# Electrical linewidth of a rough line

**Conventions.** A flat conducting line runs along $x$. Its edges lie at $y=\pm W(x)/2$, with $W(x)>0$, so its centre line is straight. The sheet resistance $R_s$ is uniform and known. A current $I$ flows along $+x$, and two voltage taps a distance $L$ apart read the potential drop $V$ without drawing current. The electrical width is defined by

$$W_e=\frac{R_sLI}{V}.$$

Angle brackets denote the average along the measured segment, $\langle f\rangle=\frac1L\int_0^L f\,dx$. The microscope mean is $W_m=\langle W\rangle$, taken over the same segment, and the standard deviation of the width is $s=\langle (W-W_m)^2\rangle^{1/2}$. The relative deviation is $u=(W-W_m)/W_m$, so that $\langle u\rangle=0$ and $\langle u^2\rangle=s^2/W_m^2$.

## Problem 1. The harmonic mean

The width varies so slowly along $x$ that the current density may be taken as parallel to $x$ and uniform across the line. Find $W_e$.

**Solution.** The same current $I$ passes every cross-section. The sheet current density is therefore $I/W(x)$, and the field along the line is $R_sI/W(x)$. Integration between the taps gives

$$V=R_sI\int_0^L\frac{dx}{W(x)}=R_sIL\left\langle\frac1W\right\rangle .$$

Insertion into the definition of $W_e$ yields

$$\boxed{W_e=\frac{1}{\langle 1/W\rangle}}$$

The electrical width is the harmonic mean of the local width.

## Problem 2. Electrical width against microscope mean

Show that the harmonic mean lies below $W_m$ whenever the width, a continuous function of $x$, is not constant.

**Solution.** With $W=W_m(1+u)$, the ratio of the two widths is

$$\frac{W_m}{W_e}=\left\langle\frac{1}{1+u}\right\rangle .$$

The algebraic identity

$$\frac1{1+u}=1-u+\frac{u^2}{1+u}$$

and $\langle u\rangle=0$ turn this into

$$\frac{W_m}{W_e}=1+D,\qquad D=\left\langle\frac{u^2}{1+u}\right\rangle .$$

Since $W>0$, the denominator $1+u$ is positive, and $D\ge0$. For a continuous width, $D=0$ requires $u=0$ everywhere. Hence $W_e<W_m$ for a line of varying width.

## Problem 3. Second order in the roughness

Let $|u|\le\eta<1$ along the segment. Bound $D$ and find $W_e$ to second order in the width deviation.

**Solution.** The denominator in $D$ lies between $1-\eta$ and $1+\eta$. Therefore

$$\frac{1}{1+\eta}\,\frac{s^2}{W_m^2}\;\le\; D\;\le\;\frac{1}{1-\eta}\,\frac{s^2}{W_m^2}.$$

As the deviations are scaled down together, $D$ equals $s^2/W_m^2$ up to terms of third and higher order. Expanding $W_e=W_m/(1+D)$ gives

$$\boxed{W_e= W_m\left(1-\frac{s^2}{W_m^2}\right)+\text{terms of third and higher order}}$$

The width deficit is $W_m-W_e=s^2/W_m$ to second order. No particular distribution of widths was assumed.

## Problem 4. A sinusoidal width

Evaluate the harmonic mean for $W=W_m+a\cos kx$, with $0<a<W_m$ and $L$ a whole number of periods. Compare it with Problem 3.

**Solution.** Set $r=a/W_m$ and $t=kx$. The average over one period is

$$\left\langle\frac1W\right\rangle=\frac{1}{2\pi W_m}\int_{-\pi}^{\pi}\frac{dt}{1+r\cos t}.$$

The substitution $z=\tan(t/2)$ turns the integral into

$$\int_{-\infty}^{\infty}\frac{2\,dz}{(1+r)+(1-r)z^2}=\frac{2\pi}{\sqrt{1-r^2}}.$$

The variance is $s^2=a^2/2$, so

$$W_e=\sqrt{W_m^2-a^2}=W_m\sqrt{1-\frac{2s^2}{W_m^2}} .$$

Expansion of the square root gives $W_m(1-s^2/W_m^2)$ to second order, in agreement with Problem 3.

## Problem 5. The meaning of "slow"

Keep the sinusoidal width of Problem 4, but drop the premise that the current is parallel to $x$ and uniform across the line. Find $W_e$ to second order in $a$, for $a$ small against both $W_m$ and $1/k$.

**Solution.** Describe the sheet current density $\mathbf K$ by a stream function $\psi$:

$$K_x=\frac{\partial\psi}{\partial y},\qquad K_y=-\frac{\partial\psi}{\partial x}.$$

This satisfies current conservation. The static field $\mathbf E=R_s\mathbf K$ has no curl, which requires $\nabla^2\psi=0$. No current crosses the edges, and the total current is $I$. Thus $\psi=\pm I/2$ at $y=\pm W(x)/2$.

A solution odd in $y$ and periodic in $x$ has, to second order, the form

$$\psi=\frac{I}{W_m}\Big[y+a\,b\cos kx\,\sinh ky+a^2\big(c_0y+c_2\cos 2kx\,\sinh 2ky\big)\Big].$$

Let $q=kW_m/2$. At the upper edge $y=W_m/2+(a/2)\cos kx$, the terms of first order in $a$ must cancel:

$$\tfrac12+b\sinh q=0\quad\Rightarrow\quad b=-\frac{1}{2\sinh q}.$$

The terms of second order must also cancel:

$$\frac{bk}{2}\cosh q\,\cos^2kx+\frac{c_0W_m}{2}+c_2\sinh 2q\,\cos2kx=0 .$$

With $\cos^2kx=\frac12(1+\cos2kx)$, the constant part and the $\cos 2kx$ part give

$$c_0=\frac{k\coth q}{4W_m},\qquad c_2=\frac{k\coth q}{8\sinh 2q}.$$

The voltage over whole periods follows from $K_x$ on the centre line. The cosine terms average to zero, leaving

$$\frac{V}{L}=\frac{R_sI}{W_m}\left(1+a^2c_0\right).$$

Using $k=2q/W_m$ and $a^2=2s^2$, one obtains $a^2c_0=(s^2/W_m^2)\,q\coth q$. To second order,

$$\boxed{W_e= W_m\left(1-\frac{s^2}{W_m^2}\,q\coth q\right),\qquad q=\frac{\pi W_m}{\lambda}}$$

where $\lambda=2\pi/k$ is the period. For small $q$,

$$q\coth q=1+\frac{q^2}{3}+\dots$$

The slow-width result is recovered when $q^2/3\ll1$, that is, when the period is long compared with the linewidth. Since $\tanh q<q$ for $q>0$, the factor $q\coth q$ exceeds 1. At fixed $s$, a finite period therefore lowers the second-order electrical width below the slow-width value.

The second-order width deficit $W_m-W_e$, divided by its slow-width value $s^2/W_m$, is plotted against $\lambda/W_m$ at fixed $W_m$ and $s$, together with the small-$q$ expansion. The ratio $q\coth q$ falls from 3.15 at $\lambda=W_m$ towards the slow-width limit of 1 at long periods. The expansion merges with it there but lies too high at short periods.

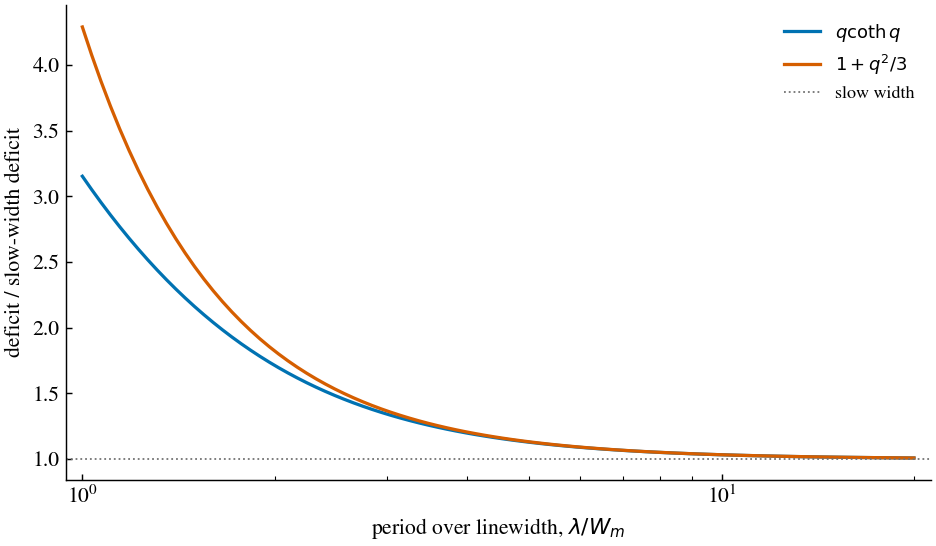

## Problem 6. An extreme-ultraviolet patterned TiN line

Represent the TiN line by a model metal line with an assumed uniform sheet resistance of 100 Ω per square. Its microscope mean width is 20 nm and its width standard deviation is 2 nm. The roughness is assumed to be sinusoidal and mirror-symmetric about the centre line, with an assumed period of 400 nm. The taps enclose 100 periods.

Find the electrical width, the line resistance and the error made if the microscope mean is used to extract the sheet resistance.

**Solution.** The amplitude is $a=\sqrt2\,s$, or 2.83 nm. The tap spacing is 40000 nm. The results for the electrical width are:

| Expression | Electrical width (nm) |
|---|---:|
| Harmonic mean, $\sqrt{W_m^2-a^2}$ | 19.7990 |
| Second order, $W_m(1-s^2/W_m^2)$ | 19.8000 |
| Second order with finite period | 19.7984 |

The second-order width deficit $s^2/W_m$ is 0.200 nm.

For the finite period, $q=\pi W_m/\lambda$ is 0.157, and $q\coth q$ is 1.0082. The finite period thus increases the second-order deficit by 0.82 percent. The expansion parameters of Problem 5 are $a/W_m$, equal to 0.141, and $ka$, equal to 0.0444.

With the harmonic mean, the line resistance is

$$R_{\text{line}}=\frac{V}{I}=\frac{R_sL}{W_e},$$

which gives 2.020 × 10⁵ Ω.

If $W_m$ is used in place of $W_e$, the extracted sheet resistance is

$$R_s'=\frac{R_{\text{line}}W_m}{L}=R_s\frac{W_m}{W_e}.$$

Its value is 101.02 Ω per square, which is 1.02 percent above the assumed sheet resistance. The excess comes from the width variation alone, because the model film has the same sheet resistance everywhere.

**Final answer.** The model line has a harmonic-mean electrical width of 19.80 nm, below its microscope mean of 20 nm.